What slope does downhill funnelling select for growth mounds?

I am modelling mounds that form in multilayer homoepitaxy on Ge(001). My landing rule has two parts. An atom that lands within a distance c of a descending step edge goes down over that edge. Every other atom attaches to the ascending step of the terrace on which it landed. For terraces of width w under a flux F, I expect an uphill current F(w − 2c)/2. It vanishes at w = 2c, so steps of height a should give a facet of slope a/(2c).

How does the current follow from the rule? And why should a mound settle at the slope where the current vanishes, when a train of equal terraces of any width seems able to keep growing unchanged? My facet reading is 5° from the (001) plane, with an uncertainty of 0.5°, and the horizontal distance from valley to ridge is 50 nm. What c does that imply?

ANSWER

Your current and your slope are both right. A train of equal terraces does keep its width whatever that width is, so the selection has to come from the two ends of the flank. No net current crosses the ridge or the valley, and this pins the slope there to a/(2c). The interior of the flank then relaxes to the same value. The steps of the argument follow in that order.

1. Premises and conventions

Geometry. The steps are straight and parallel, so the problem depends on one horizontal coordinate x. On the flank considered, x points uphill, from the valley line x = 0 to the ridge line x = L. The mound is mirror-symmetric about both lines, and L stays fixed. Each step has height a.

Supply. F is the number of atoms arriving per unit horizontal area and time. A full layer holds n atoms per unit area. The deposition rate in layers per unit time is therefore R = F/n, and the volume per atom is Ω = a/n. These two definitions give ΩF = aR. No atom evaporates, and the crystal has no voids or overhangs.

Landing rule. On a flank terrace of width w ≥ c, an atom landing within c of the descending edge is incorporated at that edge, in the layer on whose top it landed. Every other atom is incorporated at the ascending step of its terrace. Incorporation is immediate compared with the motion of the steps, and no islands nucleate on flank terraces.

Sign. A current is positive when it runs uphill. It counts atoms per unit time and per unit length of step.

2. The current on one terrace

Let s be the distance from the descending edge, measured uphill. The descending edge is at s = 0 and the ascending step at s = w. Draw a line across the terrace at s and count the atoms that cross it.

If s > c, the atoms that cross are those that landed between c and s. They are heading for the ascending step, so they cross uphill, at the rate F(s − c).

If s < c, the atoms that cross are those that landed between s and c. They are heading for the descending edge, so they cross downhill, at the rate F(c − s). With the sign convention this is a current −F(c − s).

Both cases are the same expression:

   j(s) = F(s − c),   0 < s < w.     (1)

The mean over the terrace is

   J = (1/w) ∫₀ʷ F(s − c) ds
     = (F/w)(w²/2 − cw)
     = F(w − 2c)/2.     (2)

A second count, by displacements, must agree. An atom landing at s > c moves uphill by w − s. An atom landing at s < c moves downhill by s. Adding the signed displacements per unit time and dividing by the terrace width gives

   J = (F/w) [ ∫ from c to w of (w − s) ds − ∫ from 0 to c of s ds ]
     = (F/(2w)) [ (w − c)² − c² ]
     = (F/(2w)) (w² − 2wc)
     = F(w − 2c)/2.

This is equation (2) again. The current is uphill for w > 2c, zero for w = 2c and downhill for c ≤ w < 2c.

3. Why equal terraces alone select nothing

Number the terraces by an index k that increases downhill. Terrace k has width w_k. Step k is its ascending step, and step k+1 is its descending edge.

Step k receives atoms from two sides. Terrace k, on its lower side, supplies F(w_k − c). Terrace k−1, on its upper side, supplies Fc by funnelling. The sum is Fw_k, from which c has dropped out. Advancing a step by unit distance takes n atoms per unit step length, so step k moves downhill at the speed

   v_k = F w_k / n = R w_k.     (3)

The width of terrace k grows when its lower boundary advances and shrinks when its upper boundary advances:

   dw_k/dt = R(w_{k+1} − w_k).     (4)

If all widths are equal, the right-hand side is zero. Thus an infinite train keeps any width w ≥ c, which confirms the suspicion in your question.

Equation (3) also fixes what the mean current (2) means at a line that does not move. In a uniform train every step travels one terrace width in the time 1/R, at constant speed. A fixed line therefore visits all values of s between 0 and w for equal times. The time average of the current across that line is the terrace average J.

4. From steps to a mound profile

Take L much larger than the terrace width, and let the width change slowly from one terrace to the next. To leading order in this slow variation, the local mean current is given by (2) with the local width. Let h(x,t) be the surface height smoothed over the terraces. Its slope is

   m = ∂h/∂x = a/w,

and the current as a function of slope is

   J(m) = (F/2)(a/m − 2c),   0 < m ≤ a/c.     (5)

The upper limit on m is the condition w ≥ c. Conservation of atoms gives

   ∂h/∂t = Ω(F − ∂J/∂x).     (6)

Now consider the ridge. By mirror symmetry no net current crosses x = L. Integrate (6) over the strip between a point x and the ridge:

   ∫ from x to L of (∂h/∂t) dx′ = ΩF(L − x) + ΩJ(x).     (7)

The strip gains what lands on it plus what enters from below. Let the growth rate ∂h/∂t be bounded near the ridge. As x approaches L, the left side and the first term on the right then both vanish, so J(x) must vanish too. The same reasoning at the valley gives J → 0 as x → 0. In this smoothed description "x approaches L" means a strip that is narrow compared with L but still holds many terraces.

By (5), J = 0 requires a/m = 2c. The two end conditions are therefore

   m(0,t) = m(L,t) = m*,   m* = a/(2c).     (8)

The smoothed profile meets its mirror image at an angle at each end. The slope need not pass through zero in the smoothed description, because the rounding is confined to the last terraces.

5. The steady mound

Suppose the mound keeps its shape while it grows. Then ∂h/∂t is the same constant V for all x. Integrating (6) from 0 to L and using J = 0 at both ends gives VL = ΩFL, hence V = ΩF. Putting this back into (6) leaves ∂J/∂x = 0. A current that is constant along the flank and zero at its ends is zero throughout. Equation (2) then gives

   w = 2c,   m = m* = a/(2c).     (9)

The steady flank is thus a straight facet whose angle θ to the terrace plane satisfies tan θ = a/(2c). The flux has dropped out.

6. The mound is driven to this slope

A steady state is selected if other profiles approach it. Differentiate (6) with respect to x, with F uniform:

   ∂m/∂t = −Ω ∂²J/∂x² = ∂/∂x [ D(m) ∂m/∂x ],     (10)

   D(m) = −Ω dJ/dm = ΩFa/(2m²) = Ra²/(2m²) = Rw²/2.     (11)

The last two forms use ΩF = aR and m = a/w. D is positive, so (10) is a diffusion equation for the slope, with the slope held at m* at both ends.

The step equation (4) provides an independent check of D. Put w_k = w + ε exp(iqk + λt) with small ε. Then

   λ = R(exp(iq) − 1).

The real part of λ is −R(1 − cos q), which tends to −Rq²/2 for small q. The wavenumber in x has magnitude Q = q/w, so the decay rate is (Rw²/2)Q², in agreement with (11). The imaginary part tends to Rq. It moves the disturbance uphill by R terraces per unit time relative to the steps, while the steps themselves move downhill at the speed Rw. The two motions cancel, which is why (10) contains no drift term.

Now let the initial slope be positive everywhere and nowhere larger than some M, with m* ≤ M ≤ a/c. For a smooth solution the maximum principle for diffusion equations keeps m between the extremes of its initial and end values. So m stays positive and does not exceed M, the terraces stay at least c wide, and the landing rule continues to apply. Equation (11) then gives a lower bound on the diffusivity:

   D(m) ≥ D_M = Ra²/(2M²).

Write u = m − m*, which vanishes at both ends. Multiply (10) by u and integrate by parts. The boundary terms are zero, and

   d/dt ∫₀ᴸ (u²/2) dx = −∫₀ᴸ D (∂u/∂x)² dx ≤ −D_M ∫₀ᴸ (∂u/∂x)² dx.     (12)

A function that vanishes at 0 and L obeys the Poincaré inequality

   ∫₀ᴸ (∂u/∂x)² dx ≥ (π/L)² ∫₀ᴸ u² dx,

with equality for sin(πx/L). Hence

   ∫₀ᴸ u² dx ≤ [its initial value] × exp(−2π² D_M t/L²).     (13)

The deviation from m* dies out from every starting profile in the stated range. That is the sense in which the slope is selected.

Equation (7) shows the mechanism. On a flank with w > 2c the current is uphill, so the part of the mound above a given point gains more than its share of the flux and the flank steepens. On a flank with c ≤ w < 2c the current is downhill, the upper part gains less than its share, and the flank flattens.

Which way does the current run when a flank is shallower or steeper than m*? The plot shows the mean current (5) in units of Fc against m/m*, up to the limit m = 2m* of the landing rule; in these units the curve is the same for every F, a and c. The current is uphill on shallower flanks, falls through zero at m = m*, and is downhill on steeper ones.

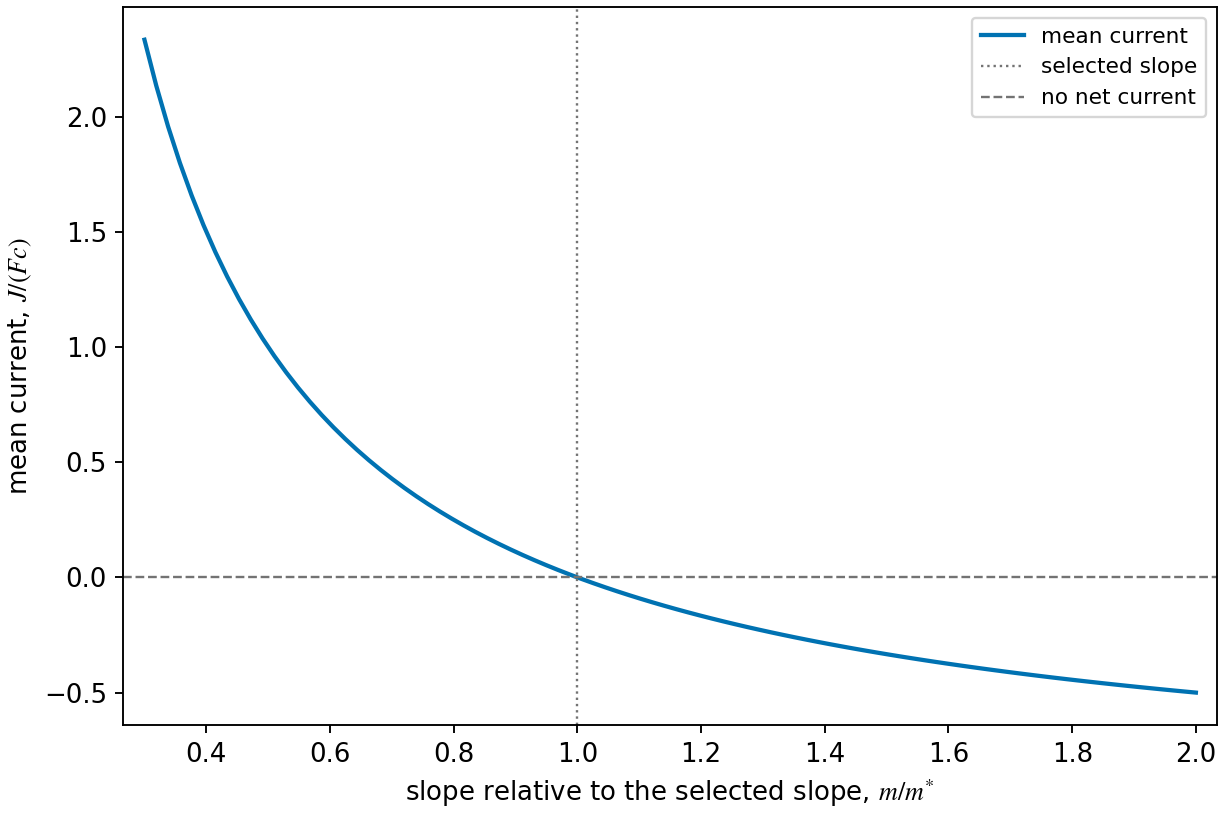

Close to the selected slope, D may be replaced by its value at w = 2c, which is D* = 2Rc². The slowest disturbance, sin(πx/L), then decays as exp(−π²D*t/L²). It falls by a factor e in the time L²/(2π²Rc²). In deposited layers, Rt, this is

   Θ = L²/(2π²c²).     (14)

7. A check at the ridge, step by step

Sections 4 to 6 used a smoothed profile. The ridge can also be treated with individual steps, and it gives the same slope.

Complete the landing rule at the top as follows. A new layer nucleates on the ridge line as soon as the top terrace has half-width c, because from then on some atoms land outside its funnelling zones. While the new layer has a half-width below c, every atom landing on it goes down over the nearer edge.

Measure time in deposited layers, and look for growth that repeats once per layer. Let X(τ) be the half-width of a layer of age τ. The layer beneath it has age τ + 1 and half-width X(τ + 1). The terrace around the younger layer has width X(τ + 1) − X(τ), of which the outer strip of width c funnels down.

For 0 < τ < 1 the young layer gains X(τ + 1) − X(τ) − c from the surrounding terrace and X(τ) from its own top:

   dX/dτ = X(τ + 1) − c.     (15)

For τ > 1 it gains X(τ + 1) − X(τ) − c from the surrounding terrace and c from above:

   dX/dτ = X(τ + 1) − X(τ).     (16)

The starting condition is X(0) = 0. Repetition once per layer also requires X(1) = c, since at age 1 the layer must carry the next nucleation. These equations are solved by

   X = cτ²  for 0 ≤ τ ≤ 1,
   X = c(2τ − 1)  for τ ≥ 1.     (17)

To verify this, take 0 < τ < 1 first. The left side of (15) is 2cτ, and the right side is c(2τ + 1) − c = 2cτ. For τ > 1, the left side of (16) is 2c, and the right side is c(2τ + 1) − c(2τ − 1) = 2c. Both conditions hold as well.

The landing rule is respected too. For τ between 0 and 1 the terrace around the young layer has width c(1 + 2τ − τ²), which is at least c. Every terrace further down has width X(τ + 1) − X(τ) = 2c.

No other uniform flank can join a repeating ridge of this kind. Define

   G(τ) = ∫ from τ to τ+1 of X(τ′) dτ′ − X(τ).

For τ > 1 its derivative is X(τ + 1) − X(τ) − dX/dτ, which is zero by (16). So G keeps the value it has at τ = 1. That value follows by integrating (15) from 0 to 1:

   X(1) − X(0) = ∫ from 1 to 2 of X(τ′) dτ′ − c.

With X(0) = 0 the integral equals X(1) + c, and therefore G(1) = c. On a flank of uniform terrace width w, X is a constant plus wτ, for which G = w/2. Equating the two values gives w = 2c. The ridge thus picks the width that equation (4) left free.

8. Your Ge(001) mound

Treat the mound as a model Ge(001) surface with straight steps of one height, and assume a step height a = 0.14 nm. Assume also that growth has gone on long enough for the flank to have reached its selected slope. The inputs from your question are the facet angle θ = 5°, measured from (001) in the plane perpendicular to the steps, and L = 50 nm.

The slope is

   m* = tan θ = 0.0875.

The terrace width is

   w = a/tan θ = 1.60 nm,

and the funnelling distance is half of it:

   c = a/(2 tan θ) = 0.800 nm.

The angular uncertainty carries over directly. An angle of 5.50° gives c = 0.727 nm, and an angle of 4.50° gives c = 0.889 nm. A shallower facet means a longer funnelling distance. Since c is proportional to a at a given angle, a change in the assumed step height changes c by the same factor.

The flank holds L/w = 31.2 terraces and rises by L tan θ = 4.37 nm from valley to ridge. On each terrace half of the arriving atoms go down and half go to the ascending step, since c/w = 1/2. Their mean displacements are equal and opposite, so the current vanishes.

Equation (14) gives the deposit over which a small, slowest-decaying departure from this slope falls by a factor e:

   Θ = L²/(2π²c²) = 198 layers.

For this model mound, then, the facet reading corresponds to a funnelling distance of 0.800 nm.